Appendix A. Boltzmann and Gibbs volume temperatures of a small system

A.1 Premises and definitions

The system is classical and isolated and has n degrees of freedom. Its state is a point x = (x₁, …, x₂ₙ) of phase space, whose components are n coordinates and their n conjugate momenta. Boltzmann's constant is k, Planck's constant is h, and ħ = h/(2π). States are counted with the dimensionless measure

dμ = dx₁ … dx₂ₙ/(σhⁿ),   (A1)

where the symmetry number σ is the constant number of phase-space points that are taken to describe one physical state. Four premises apply throughout.

(P1) The Hamiltonian H(x) does not depend on time, is continuously differentiable in the interior of the ranges of the xᵢ, and is bounded below. The zero of energy is placed at its greatest lower bound. External parameters, such as masses, lengths and the volume, are held fixed in every derivative.

(P2) The phase volume

Ω(E) = ∫ Θ(E − H) dμ,   (A2)

in which Θ is the unit step function, is finite for every finite energy E.

(P3) On an open interval of positive energies, to which all statements below refer, Ω is twice continuously differentiable and the density of states

ω(E) = dΩ/dE = ∫ δ(E − H) dμ   (A3)

is positive. A prime denotes a derivative with respect to E.

(P4) The system at energy E is described by the microcanonical ensemble, in which no conserved quantity other than the energy is fixed. The ensemble average of a phase-space function X is

⟨X⟩ = (1/ω) ∫ X δ(E − H) dμ.   (A4)

None of these premises requires n to be large. The Gibbs volume entropy and the Boltzmann entropy are defined by

S_G = k ln Ω(E),   S_B = k ln[εω(E)],   (A5)

where ε is a positive constant energy that makes the argument of the second logarithm dimensionless. Each entropy defines a temperature through 1/T = dS/dE. With the notation β = 1/(kT), differentiation of (A5) gives

β_G = 1/(kT_G) = ω/Ω,   (A6)

β_B = 1/(kT_B) = ω′/ω.   (A7)

A constant factor in Ω or ω cancels from these ratios, so neither temperature depends on h, σ or ε.

The phase volume is non-negative by (A2) and strictly increasing by (P3), and it is therefore positive on the open interval. Hence T_G is positive and finite there. The quantity β_B is finite as well, but it has the sign of ω′ and vanishes where ω′ = 0. At such an energy T_B has no finite value, and statements about the Boltzmann temperature are made in terms of β_B.

A.2 Relation between the two temperatures

By (A6), kT_G = Ω/ω. Differentiating this quotient and using Ω′ = ω gives

k dT_G/dE = (ω² − Ωω′)/ω² = 1 − (Ω/ω)(ω′/ω).   (A8)

The two factors in the last term are 1/β_G and β_B. The Gibbs heat capacity C_G is defined through

1/C_G = dT_G/dE.   (A9)

This derivative exists by (P3), and where it is not zero the definition is the same as C_G = dE/dT_G. Equation (A8) now reads k/C_G = 1 − β_B/β_G, or

β_B = β_G (1 − k/C_G).   (A10)

Every quantity in (A10), with 1/C_G counted as one quantity, is finite under (P1) to (P3). For C_G ≠ k the bracket is not zero, and the equation can be inverted:

T_B = T_G/(1 − k/C_G).   (A11)

The same relation follows from the difference of the entropies. Subtracting the two definitions in (A5) and inserting (A6) gives

S_B − S_G = k ln(εω/Ω) = k ln[ε/(kT_G)].   (A12)

The energy derivative of the left side is 1/T_B − 1/T_G. That of the right side is −(k/T_G) dT_G/dE = −k/(T_G C_G). Equating the two and dividing by k reproduces (A10).

For finite C_G ≠ k, subtracting T_G from (A11) gives the relative difference

(T_B − T_G)/T_G = k/(C_G − k).   (A13)

Because T_G is positive, (A10) leaves five cases:

(a) For C_G > k the bracket lies between 0 and 1, and T_B > T_G.

(b) For C_G = k the bracket vanishes, so that β_B = 0 while T_G is finite.

(c) For 0 < C_G < k the bracket is negative, and T_B < 0.

(d) For C_G < 0 the bracket exceeds 1, and 0 < T_B < T_G.

(e) For 1/C_G = 0 the bracket equals 1, and T_B = T_G.

The two temperatures therefore coincide at a given energy if and only if dT_G/dE vanishes at that energy.

A.3 Microcanonical equipartition

Equipartition concerns the averages ⟨xᵢ ∂H/∂xⱼ⟩, where xᵢ and xⱼ are any two components of x, equal or different. To evaluate them, introduce the function

G(x; E) = (E − H) Θ(E − H).   (A14)

It equals E − H inside the energy surface and zero outside. It is continuous across the surface, so its first derivatives contain no delta function:

∂G/∂xⱼ = −(∂H/∂xⱼ) Θ(E − H),   ∂G/∂E = Θ(E − H).   (A15)

One further premise is needed, and it refers to the particular pair i, j.

(P5) The product xᵢG tends to zero at both ends of the range of xⱼ, for all values of the other variables apart from a set of measure zero, and the integrals in (A16) and (A18) converge absolutely.

The boundary condition in (P5) is met when H exceeds E near both ends of the range of xⱼ, because G is then zero there.

Consider the integral over the interior of the energy surface,

Jᵢⱼ(E) = ∫ xᵢ (∂H/∂xⱼ) Θ(E − H) dμ = −∫ xᵢ (∂G/∂xⱼ) dμ,   (A16)

where the second form uses (A15). Absolute convergence permits the integration over xⱼ to be done first, by Fubini's theorem. Integration by parts in xⱼ produces the boundary values of xᵢG, which vanish by (P5), and an integral containing ∂xᵢ/∂xⱼ = δᵢⱼ, the Kronecker symbol. What remains is

Jᵢⱼ(E) = δᵢⱼ ∫ G dμ.   (A17)

Both expressions for Jᵢⱼ are now differentiated with respect to E. In the first form of (A16) the step function turns into a delta function, and (A4) identifies the result:

dJᵢⱼ/dE = ∫ xᵢ (∂H/∂xⱼ) δ(E − H) dμ = ω ⟨xᵢ ∂H/∂xⱼ⟩.   (A18)

In (A17) the function G turns into the step function by (A15), so that dJᵢⱼ/dE = δᵢⱼΩ by (A2). Equating the two derivatives, dividing by ω and using (A6) gives the microcanonical equipartition theorem:

⟨xᵢ ∂H/∂xⱼ⟩ = δᵢⱼ Ω/ω = δᵢⱼ kT_G.   (A19)

No expansion in 1/n has been made, so (A19) holds as an equality for any number of degrees of freedom under (P1) to (P5).

The left side of (A19) is fixed by the Hamiltonian and the ensemble, without reference to an entropy. Any temperature T that satisfies ⟨xᵢ ∂H/∂xᵢ⟩ = kT for a variable obeying (P5) must therefore equal T_G. In terms of the Boltzmann temperature, for C_G ≠ k, the same average is

⟨xᵢ ∂H/∂xᵢ⟩ = kT_B (1 − k/C_G).   (A20)

Thus T_B satisfies equipartition at a given energy if and only if 1/C_G = 0, which is the case in which it coincides with T_G. Whenever C_G is finite, T_G satisfies equipartition and T_B does not.

A.4 Hamiltonians with f quadratic terms

Let the 2n phase-space variables be divided into f variables z₁, …, z_f, with f ≥ 1, each ranging over the whole real line, and 2n − f remaining variables, denoted collectively by y, which range over a fixed domain. Let the Hamiltonian be

H = (1/2) Σₐ cₐ(y) zₐ²,   a = 1, …, f,   (A21)

with positive coefficients cₐ that may depend on y. The integral

K = ∫ [c₁(y) ⋯ c_f(y)]^(−1/2) dy   (A22)

is assumed to be finite. If no variables y remain, K stands for the integrand itself.

At fixed y, the substitution uₐ = (cₐ/2)^(1/2) zₐ turns the Hamiltonian into H = u₁² + … + u_f² = |u|². The volume element becomes

dz₁ … dz_f = 2^(f/2) (c₁ ⋯ c_f)^(−1/2) du₁ … du_f.   (A23)

The region H < E is a ball of radius E^(1/2) in u-space. Its volume is V_f E^(f/2), where V_f is the volume of the unit ball in f dimensions.

The constant V_f follows from evaluating the integral of exp(−|u|²) over all u in two ways. As a product of f one-dimensional Gaussian integrals it equals π^(f/2). As an integral over shells of constant s = |u|², each of volume V_f (f/2) s^(f/2 − 1) ds, it equals

V_f (f/2) ∫₀^∞ s^(f/2 − 1) exp(−s) ds = V_f Γ(f/2 + 1),   (A24)

where Γ is the gamma function. Hence V_f = π^(f/2)/Γ(f/2 + 1). The volume of the ball does not depend on y, so the remaining integration over y supplies the factor K, and

Ω(E) = K (2πE)^(f/2)/[σhⁿ Γ(f/2 + 1)].   (A25)

This function satisfies (P2) and (P3) for all E > 0. Since it is a pure power of E, its derivatives obey

ω = (f/2) Ω/E,   ω′ = (f/2 − 1) ω/E.   (A26)

Insertion into (A6) and (A7) gives

kT_G = 2E/f,   β_B = (f/2 − 1)/E.   (A27)

Solved for the energy, these relations are

E = (f/2) kT_G for every f ≥ 1,   (A28)

E = (f/2 − 1) kT_B for f ≠ 2.   (A29)

For f = 2 the second relation in (A27) gives β_B = 0 at every energy. The Boltzmann temperature then has no finite value, and the energy cannot be recovered from it.

Differentiating (A28) gives a constant heat capacity,

C_G = (f/2) k.   (A30)

With this value the general relation (A11) becomes

T_B = T_G/(1 − 2/f) = [f/(f − 2)] T_G,   f ≠ 2,   (A31)

which is also what the ratio of (A28) and (A29) gives. One quadratic term falls under case (c) of Section A.2, with T_B = −T_G. Two terms fall under case (b). Three or more fall under case (a), with T_B = 3T_G for f = 3 and T_B = 2T_G for f = 4.

Each variable zₐ satisfies (P5) with xᵢ = xⱼ = zₐ. Indeed, H grows without bound as zₐ → ±∞, and zₐ ∂H/∂zₐ = cₐzₐ² lies between 0 and 2E on and inside the energy surface, so that the integrals converge. The theorem (A19) then gives the mean energy of each quadratic term:

⟨cₐzₐ²/2⟩ = kT_G/2 = E/f.   (A32)

The f terms add up to E, as they must in an ensemble in which H = E. If each term were instead assigned the energy kT_B/2, the sum would be fE/(f − 2) by (A29), which differs from E for every finite f ≠ 2. For f = 2 that assignment would give no finite energy at all.

A.5 Distribution of the energy of one term

The mean value (A32) can also be obtained without integration by parts, from the full distribution of the energy η = u₁² of a single term. Let f ≥ 2. In the variables u and y the microcanonical weight is the product of δ(E − |u|²) and a function of y alone, so the variables y integrate out.

The set u₁² < η is an interval of length 2η^(1/2), and the weight of the first term per unit energy is the derivative of this length, η^(−1/2). The other f − 1 terms carry the energy E − η. By (A25) and (A26), with f replaced by f − 1, their weight is proportional to (E − η)^((f − 3)/2). The probability density of η is proportional to the product of the two weights. It is normalised with Euler's integral

∫₀¹ t^(r − 1) (1 − t)^(s − 1) dt = Γ(r)Γ(s)/Γ(r + s),   r, s > 0,   (A33)

taken with t = η/E, r = 1/2 and s = (f − 1)/2. The result, for 0 < η < E, is

P(η) = {Γ(f/2)/[Γ(1/2) Γ((f − 1)/2)]} (ηE)^(−1/2) (1 − η/E)^((f − 3)/2).   (A34)

An extra factor η = Et under the integral raises r from 1/2 to 3/2. With the recurrence Γ(r + 1) = rΓ(r), the mean is

⟨η⟩ = E Γ(3/2) Γ(f/2)/[Γ(1/2) Γ(f/2 + 1)] = E (1/2)/(f/2) = E/f,   (A35)

in agreement with (A32). For f = 2, where Γ(1/2)² = π, the density reduces to

P(η) = 1/{π [η(E − η)]^(1/2)}.   (A36)

This density is symmetric about η = E/2. Each of the two terms thus has the finite mean energy E/2 = kT_G/2, although β_B is zero.

A.6 Canonical ensemble and the limit of many terms

In the canonical ensemble at a positive temperature T, with β = 1/(kT), a phase-space point has a weight proportional to exp(−βH). The probability density of the energy is therefore

W(E) = ω(E) exp(−βE)/Z,   (A37)

where the partition function Z normalises it. Taking the logarithmic derivative and using (A7) gives

d ln W/dE = β_B(E) − β.   (A38)

The density W is stationary at those energies at which the Boltzmann temperature of the isolated system equals the canonical temperature.

For the Hamiltonian (A21), ω is proportional to E^(f/2 − 1), and normalisation with the integral in (A24) gives

W(E) = β^(f/2) E^(f/2 − 1) exp(−βE)/Γ(f/2).   (A39)

The same integral, with the power of E raised by one and by two, gives the mean Ē = (f/2)kT and the mean square (f/2)(f/2 + 1)(kT)². The standard deviation of the energy is accordingly ΔE = (f/2)^(1/2) kT. For f > 2 the right side of (A38) decreases with E and passes through zero once, at the most probable energy E* = (f/2 − 1)kT. Comparison with (A28) and (A29) shows that

T_G(Ē) = T,   T_B(E*) = T.   (A40)

For f > 2 quadratic terms, T_G is thus the temperature of the canonical ensemble whose mean energy is E, and T_B is the temperature of the canonical ensemble whose most probable energy is E. The two energies of one canonical ensemble differ by

Ē − E* = kT = (2/f) Ē = (2/f)^(1/2) ΔE.   (A41)

For f = 2 the density is W = β exp(−βE). It decreases monotonically and has no stationary point at any finite T, which corresponds through (A38) to β_B = 0.

The thermodynamic limit is taken as f → ∞ at fixed E/f, and hence at fixed T_G. Equations (A13) and (A30) give

(T_B − T_G)/T_G = 2/(f − 2),   (A42)

which tends to zero. At fixed ε the entropy difference (A12) does not depend on f, so the difference per quadratic term tends to zero as well. In (A34) the substitution E = (f/2)kT_G turns the logarithm of the last factor into [(f − 3)/2] ln[1 − 2η/(f kT_G)], whose limit at fixed η is −η/(kT_G). The energy of a single term then acquires the Boltzmann factor exp(−η/(kT_G)). In this limit the two microcanonical temperatures and the canonical temperature at the same mean energy all agree.

A.7 The classical rigid rotor

The nitrogen molecule is modelled as two identical point masses m at a fixed distance d, which is an assumed parameter of the model. The centre of mass is at rest, and the model contains no vibrational, electronic or spin degrees of freedom. Each mass lies at the distance d/2 from the centre, so the moment of inertia is

I = 2m(d/2)² = md²/2.   (A43)

Reversing the axis exchanges identical masses and is taken to give the same physical state, so σ = 2.

The direction of the axis is specified by the polar angle θ, with 0 < θ < π, and the azimuth φ, with 0 ≤ φ < 2π. The kinetic energy is (I/2)[(dθ/dt)² + sin²θ (dφ/dt)²], where t is now the time. The conjugate momenta are p_θ = I dθ/dt and p_φ = I sin²θ dφ/dt, and the Hamiltonian is

H = p_θ²/(2I) + p_φ²/(2I sin²θ).   (A44)

This has the form (A21) with n = 2 and f = 2. The variables z are the two momenta, the variables y are the two angles, and the coefficients are c₁ = 1/I and c₂ = 1/(I sin²θ). The integrand of (A22) is I sin θ, and its integral over both angles is K = 4πI. With the rotational constant B = ħ²/(2I), which is an energy, (A25) gives

Ω(E) = 8π²IE/(σh²) = E/(σB),   ω = 1/(σB).   (A45)

The density of states is constant. The entropies are

S_G = k ln[E/(σB)],   S_B = k ln[ε/(σB)],   (A46)

and the second of them does not depend on the energy. It follows that

kT_G = E,   C_G = k,   β_B = 0.   (A47)

The rotor therefore belongs to case (b) at every positive energy.

The equipartition averages of the rotor can be computed directly. Introduce an angle χ, with 0 ≤ χ < 2π, through

p_θ = (2IH)^(1/2) cos χ,   p_φ = (2IH)^(1/2) sin θ sin χ.   (A48)

These expressions satisfy (A44) identically, and their Jacobian gives dp_θ dp_φ = I sin θ dH dχ. The delta function in (A4) sets H = E, which leaves the normalised average

⟨X⟩ = [1/(8π²)] ∫ X sin θ dθ dφ dχ.   (A49)

The angle χ is uniformly distributed and independent of θ, so cos²χ and sin²χ each have the mean 1/2. For the two momenta,

⟨p_θ ∂H/∂p_θ⟩ = 2E⟨cos²χ⟩ = E,   ⟨p_φ ∂H/∂p_φ⟩ = 2E⟨sin²χ⟩ = E.   (A50)

Both averages equal kT_G by (A47). The first term of (A44) has the energy η = E cos²χ. Each value of η between 0 and E is reached at four values of χ, at each of which |dη/dχ| = 2[η(E − η)]^(1/2). Dividing the total weight 4/(2π) by this derivative reproduces the density (A36).

The polar angle does not enter H quadratically, but it satisfies the boundary condition in (P5): for p_φ ≠ 0 the Hamiltonian diverges as θ approaches 0 or π, and the set p_φ = 0 has measure zero. Differentiating (A44) and inserting (A48) at H = E gives

θ ∂H/∂θ = −θ p_φ² cos θ/(I sin³θ) = −2Eθ cot θ sin²χ.   (A51)

The product of this expression with the weight sin θ is bounded, so the integrals converge absolutely. Averaging over χ and φ leaves

⟨θ ∂H/∂θ⟩ = −(E/2) ∫₀^π θ cos θ dθ = E,   (A52)

because the integral equals −2. This average is again kT_G.

The azimuth does not satisfy (P5). The function G is independent of φ, so φG does not vanish at φ = 2π inside the energy surface. The theorem (A19) therefore does not apply to xᵢ = xⱼ = φ, and ⟨φ ∂H/∂φ⟩ = 0 because H does not contain φ.

Finally, let N labelled copies of the rotor form one isolated system. The Hamiltonian is the sum of N expressions (A44), and (P4) refers to the total energy. Then n = f = 2N, the integral (A22) equals (4πI)^N, and the symmetry number is σ^N, with σ that of one rotor. Equation (A25) gives

Ω_N(E) = [E/(σB)]^N/N!.   (A53)

Equations (A28), (A30) and (A31) become

kT_G = E/N,   C_G = Nk,   T_B = T_G N/(N − 1) for N ≥ 2.   (A54)

At a fixed energy per rotor, T_G is independent of N, whereas T_B decreases with N and approaches T_G from above.

A.8 Numerical illustration

Take the model N₂ rotor with m = 14 amu, σ = 2 and an assumed bond length d = 0.11 nm, at the energy E = 25 meV. The following values are those of this model. Its moment of inertia is I = 1.41 × 10⁻⁴⁶ kg m², and its rotational constant is B = 0.247 meV.

Equation (A45) gives the phase volume Ω = 50.7 and the density of states ω = 2.03 meV⁻¹. By (A46) the Gibbs entropy is S_G = 3.93 k. With the choice ε = 1 meV, the Boltzmann entropy is S_B = 0.706 k, and it has this value at every positive energy.

The temperatures (A47) do not contain the moment of inertia and are therefore independent of the assumed bond length. They are

T_G = 290.1 K,   1/T_B = 0,

with C_G = k. Each of the two quadratic terms carries the mean energy kT_G/2 = 12.5 meV, and the two together account for the whole energy of the rotor.

When N such rotors share a total energy of N × 25 meV, the Gibbs temperature remains 290.1 K, and (A54) gives the following Boltzmann temperatures:

N = 2:   T_B = 580.2 K, which exceeds T_G by 100.0 %;

N = 3:   T_B = 435.2 K, which exceeds T_G by 50.0 %;

N = 10:   T_B = 322.3 K, which exceeds T_G by 11.1 %;

N = 100:   T_B = 293.0 K, which exceeds T_G by 1.0 %.

For every N the mean energy of one quadratic term is kT_G/2 = 12.5 meV. The quantity kT_B/2 is 12.6 meV for N = 100 and 25 meV for N = 2, and it has no finite value for the single rotor.

The plot below shows the two temperatures (A54) against the number of rotors at the fixed energy of 25 meV per rotor, with N drawn as a continuous variable on a logarithmic axis and the four listed values marked. The Gibbs temperature stays at 290.1 K, whereas T_B falls from twice that value at N = 2 and approaches T_G from above, with the relative difference 1/(N − 1).

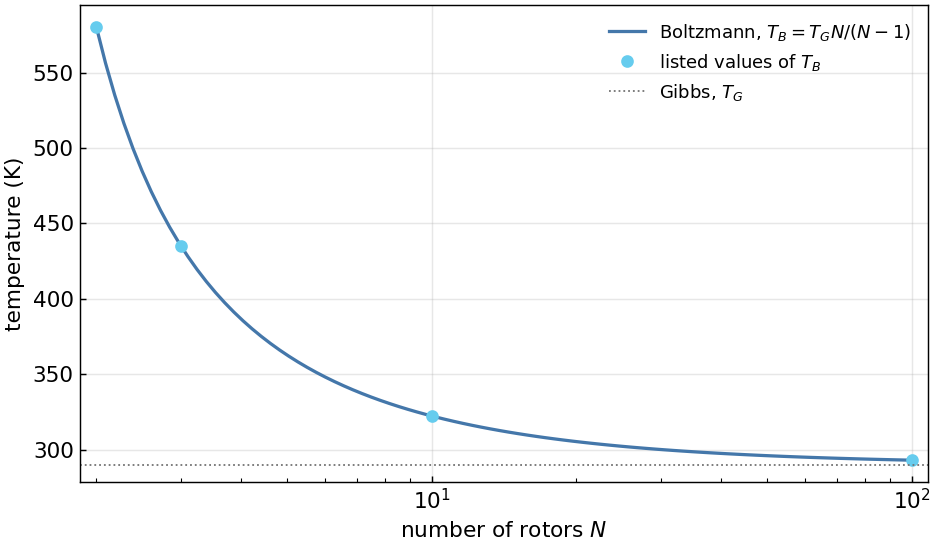

